How do I separate the two optical cross-sections in GaN photocapacitance (carbon and Ga-vacancy levels)?

QUESTION

I am working through an exercise on two p⁺-n GaN diodes. One contains a single carbon-type trap, the other a single Ga-vacancy-type trap. The level positions are assumed model values: the carbon level lies 0.9 eV above the valence band edge, the vacancy level 2.2 eV above it. The readings are made up for the exercise.

Common data:
• temperature 300 K, photon flux Φ = 10¹⁷ cm⁻² s⁻¹ at every photon energy
• junction area A = 0.5 mm², total potential drop V = 10 V across the depleted n side, held constant
• GaN band gap 3.44 eV (listed by Dahvyd Wing 2021) and static dielectric constant along c 10.4 (listed by Ioffe Institute), both at 300 K

Both diodes show C_full = 60.0 pF in the dark when a filling pulse has left every trap occupied by an electron.

To empty the vacancy traps I illuminate for 20 s at 2.0 eV, which brings that diode to C_empty = 61.5 pF. To empty the carbon traps I use a hole-injection pulse, which I may take as complete. That diode then shows C_empty = 63.0 pF.

From each starting state I switch on the light and read the initial slope of C. A zero means that no change was seen.

Vacancy diode (photon energy: rise from full; fall from empty)
1.2 eV: 0; 0
2.0 eV: 0.90 pF/s; 0
3.0 eV: 1.50 pF/s; 0.60 pF/s
3.4 eV: 1.80 pF/s; 1.00 pF/s

Carbon diode (same columns)
1.2 eV: 0; 0.40 pF/s
2.0 eV: 0; 1.60 pF/s
3.0 eV: 0.90 pF/s; 2.40 pF/s
3.4 eV: 2.00 pF/s; 2.70 pF/s

At 3.0 eV I also followed the transients to the end. C² relaxes exponentially, with a time constant of 0.72 s (vacancy) and 0.90 s (carbon), and C settles at 61.07 pF and 60.80 pF.

What are the trap densities and the two cross-sections at each photon energy? And could I have skipped the empty start, using just the time constant and the final capacitance of the transient from full traps?

ANSWER

In short: the slope from full traps gives the electron cross-section, the slope from empty traps gives the hole cross-section, and C_empty supplies the scale for both. You can't skip the empty state, for a reason shown near the end.

1. Premises and symbols

Let f be the fraction of traps that hold an electron. Light moves electrons in two ways:
• sₙ is the cross-section for lifting an electron from the trap to the conduction band. This lowers f.
• sₚ is the cross-section for lifting a valence electron into the trap, which leaves a free hole. This raises f.

I take the traps, the doping and the light to be uniform over the depletion region, and its edges to be abrupt. The field removes freed carriers before they are recaptured, and the traps do not follow the capacitance probe. I also take each optical transition to start at the energy distance between level and band edge. All your photon energies lie below the gap, so band-to-band generation is left out.

2. Is thermal emission frozen?

Take a thermal rate ν₀ exp(−ΔE/kT) with an assumed prefactor ν₀ = 10¹² s⁻¹ for both levels and both bands. The shortest distance from a level to a band is the carbon level's 0.9 eV to the valence band, which gives 7.6 × 10⁻⁴ s⁻¹. The slowest optical rate found below is 0.137 s⁻¹. The thermal rate is less than one percent of it, so I drop thermal emission.

3. Kinetics

With the two optical processes alone,

df/dt = −sₙΦ f + sₚΦ (1 − f).

The solution that starts from f₀ is

f(t) = f∞ + (f₀ − f∞) exp(−t/τ),
1/τ = (sₙ + sₚ)Φ,
f∞ = sₚ/(sₙ + sₚ).

The time constant contains the sum of the cross-sections and the steady occupancy contains their ratio. At t = 0 the processes separate: full traps (f₀ = 1) give df/dt = −sₙΦ, and empty traps (f₀ = 0) give df/dt = +sₚΦ.

4. From occupancy to capacitance

Let N_D be the net positive charge density, in units of q, with all traps full. Each electron removed adds one positive charge, whether the trap is a donor or an acceptor:

N⁺ = N_D + N_T(1 − f).

Integrating the field over the depletion width W gives V = qN⁺W²/(2ε). With C = εA/W,

C² = ½ qεA²N⁺/V.

So C² is linear in f:

C² = C_full² + (1 − f)Δ, where Δ = C_empty² − C_full².

That is why C² relaxes as a single exponential. Differentiating gives C dC/dt = −½ Δ df/dt, and the initial slopes are

from full: dC/dt = +C_full · N_T/(2N_D) · sₙΦ
from empty: dC/dt = −C_empty · N_T/[2(N_D + N_T)] · sₚΦ

For N_T ≪ N_D both prefactors become C·N_T/(2N_D). You don't need that limit, because the measured capacitances replace the densities:

sₙ = 2 C_full |dC/dt|_full / (ΔΦ)
sₚ = 2 C_empty |dC/dt|_empty / (ΔΦ)

5. Trap densities

With ε = 10.4 ε₀,

N_D = 2 C_full² V/(qεA²) = 1.95 × 10¹⁶ cm⁻³.

The trap density follows from N_T = N_D Δ/C_full²:

Vacancy diode: Δ = 182 pF², N_T = 9.88 × 10¹⁴ cm⁻³
Carbon diode: Δ = 369 pF², N_T = 2.00 × 10¹⁵ cm⁻³

6. Cross-sections

Here is the vacancy diode at 3.0 eV, with units:

sₙ = 2 (60.0 pF) (1.50 pF/s) ÷ (182 pF² × 10¹⁷ cm⁻² s⁻¹) = 9.88 × 10⁻¹⁸ cm²

sₚ = 2 (61.5 pF) (0.60 pF/s) ÷ (182 pF² × 10¹⁷ cm⁻² s⁻¹) = 4.05 × 10⁻¹⁸ cm²

The other rows follow in the same way. Cross-sections are in units of 1 × 10⁻¹⁸ cm², and a zero stands for a slope that was not seen.

Vacancy diode (photon energy: sₙ; sₚ; f∞)
1.2 eV: 0; 0; f keeps its starting value
2.0 eV: 5.93; 0; 0
3.0 eV: 9.88; 4.05; 0.291
3.4 eV: 11.9; 6.75; 0.363

Carbon diode (same columns)
1.2 eV: 0; 1.37; 1
2.0 eV: 0; 5.46; 1
3.0 eV: 2.93; 8.20; 0.737
3.4 eV: 6.50; 9.22; 0.586

The zeros agree with the assumed levels. For the vacancy level, sₙ starts at 1.24 eV and sₚ at 2.2 eV. For the carbon level the order is reversed: sₚ starts at 0.9 eV and sₙ at 2.54 eV.

This also explains your two ways of emptying. At 2.0 eV the vacancy level has sₙ but no sₚ, so f∞ = 0. After 20 s the remaining occupancy is exp(−sₙΦt) = 7.1 × 10⁻⁶, and the traps count as empty. The same light fills the carbon level. At 3.0 and 3.4 eV the carbon level does lose electrons, but it stays more than half full. None of your four photon energies empties it, so the hole pulse is needed.

7. Check against the full transients

The slopes at 3.0 eV predict τ = 1/[(sₙ + sₚ)Φ] and C∞ = √[C_full² + Δ sₙ/(sₙ + sₚ)]:

Vacancy: τ = 0.718 s, C∞ = 61.07 pF (read: 0.72 s, 61.07 pF)
Carbon: τ = 0.899 s, C∞ = 60.80 pF (read: 0.90 s, 60.80 pF)

The time constants and the capacitance steps C∞ − C_full agree with your readings within one percent. These readings were not used to find the cross-sections, so they test the result.

8. Why the transient from full traps is not enough

Put f₀ = 1 into the solution:

C² − C_full² = ½ (qεA²/V) · N_T sₙ/(sₙ + sₚ) · [1 − exp(−(sₙ + sₚ)Φt)].

The whole curve depends on two combinations, N_T sₙ and sₙ + sₚ, but there are three unknowns. The initial slope adds nothing new, since for C² it equals the final step divided by τ.

For example, double N_T, halve sₙ, and add the lost half to sₚ. The curve does not change. For carbon at 3.0 eV, these two sets give the same transient from full traps:

N_T = 2.00 × 10¹⁵ cm⁻³, sₙ = 2.93 × 10⁻¹⁸ cm², sₚ = 8.20 × 10⁻¹⁸ cm²
N_T = 4.00 × 10¹⁵ cm⁻³, sₙ = 1.46 × 10⁻¹⁸ cm², sₚ = 9.66 × 10⁻¹⁸ cm²

C_empty fixes N_T and removes the ambiguity. Once Δ is known, the slope from full gives sₙ, and sₚ can come either from the slope from empty or from 1/(τΦ) − sₙ.

From empty traps the two sets start at clearly different capacitances, 63.0 pF for the first and 65.9 pF for the one with doubled N_T, while from full traps they share a single curve. Plotted is the calculated C(t) of the carbon diode at 3.0 eV, with Φ = 10¹⁷ cm⁻² s⁻¹, V = 10 V and C_full = 60.0 pF held fixed. All the curves approach the same C∞, so the final capacitance cannot tell the sets apart either.

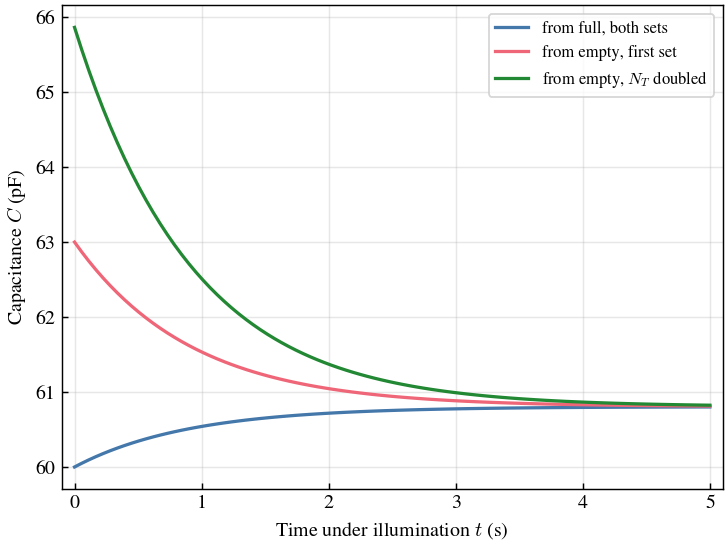

9. Two traps in the evaluation

Incomplete filling. If the "full" state really has f₀ < 1, the initial rate −df/dt divided by Φ is not sₙ but

sₙ − (1 − f₀)(sₙ + sₚ).

With an assumed f₀ = 0.9, carbon at 3.0 eV would give an sₙ that is 38 percent too small, even with the correct Δ. The relative error is (1 − f₀)(1 + sₚ/sₙ), so it grows when sₙ is the weaker process.

Wrong prefactor. If you use C_full·N_T/(2N_D) for the slope from empty traps, sₚ comes out too small by the factor C_full/C_empty. For your carbon diode that is an error of 4.8 percent. The formulas in section 4 avoid it, because they use the capacitance of the state in which the slope was read.